# How a spurious ring-polymer line responds to temperature, mass and bead number

A coordinate $q$ of mass $m$ moves in the well $m\omega^2q^2/2$ at $\beta=1/(k_BT)$. Put $u=\beta\hbar\omega$, $\ell^2=\hbar/(2m\omega)$ and $\kappa=\coth(u/2)$.

## Two correlation functions

Ring-polymer molecular dynamics (RPMD) places $n\ge3$ beads of mass $m$ in the well, joins neighbours by springs of frequency $n/(\beta\hbar)$, samples at $\beta/n$ and propagates classically without a thermostat. The normal frequencies obey

$$\Omega_k^2=\omega^2+\omega_k^2,\qquad \omega_k=\frac{2n}{\beta\hbar}\left|\sin\frac{\pi k}{n}\right|\xrightarrow{n\to\infty}\frac{2\pi|k|}{\beta\hbar},$$

with $k$ covering $n$ consecutive integers around zero. Scale the modes so that the bead average of $q^2$ is $\sum_kQ_k^2$. They are independent Gaussians with $\langle Q_k(0)Q_k(t)\rangle=\cos(\Omega_kt)/(\beta m\Omega_k^2)$, so Wick's theorem gives the autocorrelation of $q^2$:

$$C(t)=\frac1{(\beta m)^2}\left[\Big(\sum_k\Omega_k^{-2}\Big)^2+2\sum_k\frac{\cos^2\Omega_kt}{\Omega_k^4}\right].$$

It has lines at $2\Omega_k$.

**Predict: which of them survive in quantum mechanics?**

The Kubo function is $K(t)=\beta^{-1}\int_0^\beta\langle e^{\lambda H}q^2e^{-\lambda H}q^2(t)\rangle\,d\lambda$. Write $q^2=\ell^2(a^2+a^{\dagger2}+2a^\dagger a+1)$. The diagonal part contributes $\langle(2a^\dagger a+1)^2\rangle=2\kappa^2-1$, and the two-quantum parts contribute $(\kappa/u)e^{\pm2i\omega t}$:

$$K(t)=\ell^4\left[\frac{2\kappa}{u}\cos2\omega t+2\kappa^2-1\right].$$

Every line with $k\ne0$ is therefore spurious.

For $n\to\infty$, the sum $\sum_k\Omega_k^{-2}=(\beta\hbar)^2\kappa/(2u)$ and its derivative with respect to $\omega^2$ give $C(0)=K(0)$. As $u\to0$, both functions approach $(\beta m\omega^2)^{-2}(2+\cos2\omega t)$.

## The response rule

Let $r$ be the amplitude of the $k=\pm1$ line relative to the $k=0$ line, and $f$ the $k=0$ amplitude relative to Kubo's:

$$r=2\left(\frac{\omega}{\Omega_1}\right)^4,\qquad f=\frac2u\tanh\frac u2.$$

Take a model bend of a process-gas molecule with an assumed wavenumber $\omega/(2\pi c)$ of 1600 cm⁻¹, at 300 K and $n\to\infty$. Then $u$ = 7.67 and $\omega_1$ corresponds to 1310 cm⁻¹. The true line lies at 3200 cm⁻¹ and the first spurious one at 4136 cm⁻¹, with $r$ = 0.717 and $f$ = 0.260.

**Predict: what happens if $\omega$ is multiplied by $g$ and $\omega_1$ by $b$?**

Logarithmic differentiation introduces $s=\omega_1^2/\Omega_1^2$ = 0.401. To first order in $\ln g$ and $\ln b$,

$$\frac{\Omega_1'}{\Omega_1}\approx g^{1-s}b^s,\qquad \frac{r'}{r}\approx\left(\frac gb\right)^{4s}.$$

Since $\tanh(u/2)$ = 0.999, estimate $f'/f\approx u/u'$.

## Three changes

**Predict: heat to 360 K.**

The springs stiffen: $g=1$, $b$ = 1.20. The spurious line rises in frequency and weakens relative to the $k=0$ line. Since $u$ falls, $f$ grows.

**Predict: double the mass at fixed force constant.**

Now $g=1/\sqrt2$, while $b=1$ because $\omega_1$ contains no mass. The spurious line falls and weakens, and $f$ grows.

**Predict: use 8 beads.**

Here $g=1$ and $b=(n/\pi)\sin(\pi/n)$ = 0.974. The spurious line falls and strengthens. The $k=0$ mode is independent of $n$, so $f$ stays fixed.

## Check by calculation

Each pair gives the estimated factor, then the factor from the full formulas.

| Change | New spurious line (cm⁻¹) | $\Omega_1'/\Omega_1$ | $r'/r$ | $f'/f$ |
|---|---|---|---|---|
| Heating | 4486 | 1.076; 1.085 | 0.746; 0.722 | 1.200; 1.197 |
| Doubled mass | 3462 | 0.813; 0.837 | 0.573; 0.509 | 1.414; 1.403 |
| 8 beads | 4094 | 0.9897; 0.9898 | 1.0424; 1.0417 | 1; 1 |

**Explain: why do the estimates understate $\Omega_1'$ and overstate $r'$?**

The full position factor is $\sqrt{(1-s)g^2+sb^2}$. By the weighted inequality of arithmetic and geometric means, it exceeds $g^{1-s}b^s$ whenever $g\ne b$. Because $r'\propto\Omega_1'^{-4}$ at given $g$, the calculated amplitude ratio lies below its estimate.

A single point of contact, at $b=g$, joins the estimate $(g/b)^{4s}$, a straight line on logarithmic axes, to the full ratio $r'/r=[1-s+s(b/g)^2]^{-2}$, which bends below it on both sides. Both depend on $g$ and $b$ only through $b/g$ and are plotted against it at the reference value $s$ = 0.401, so one pair of curves covers all three changes. The gap is too small to see for 8 beads, opens on heating and is wider still for the doubled mass, where $b/g$ = 1.41.

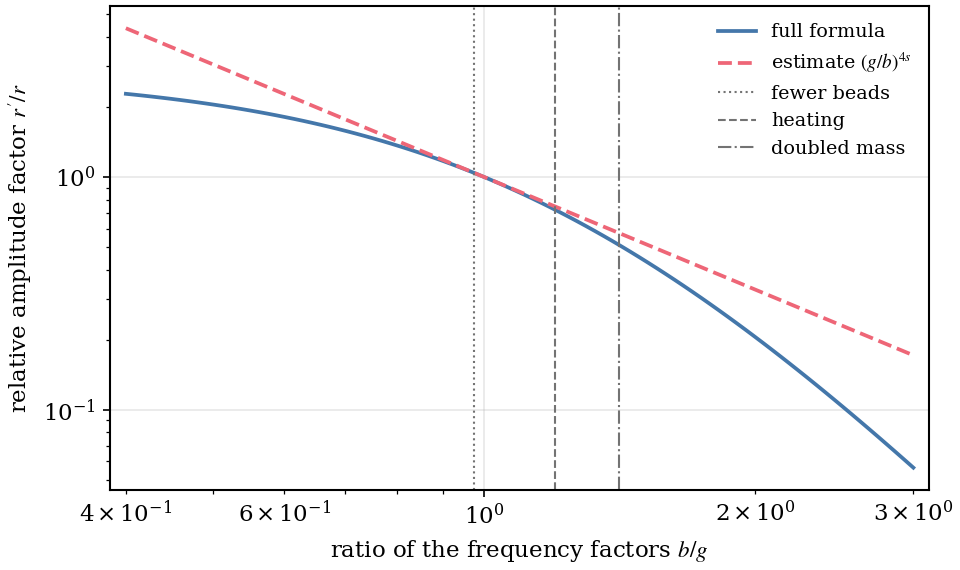

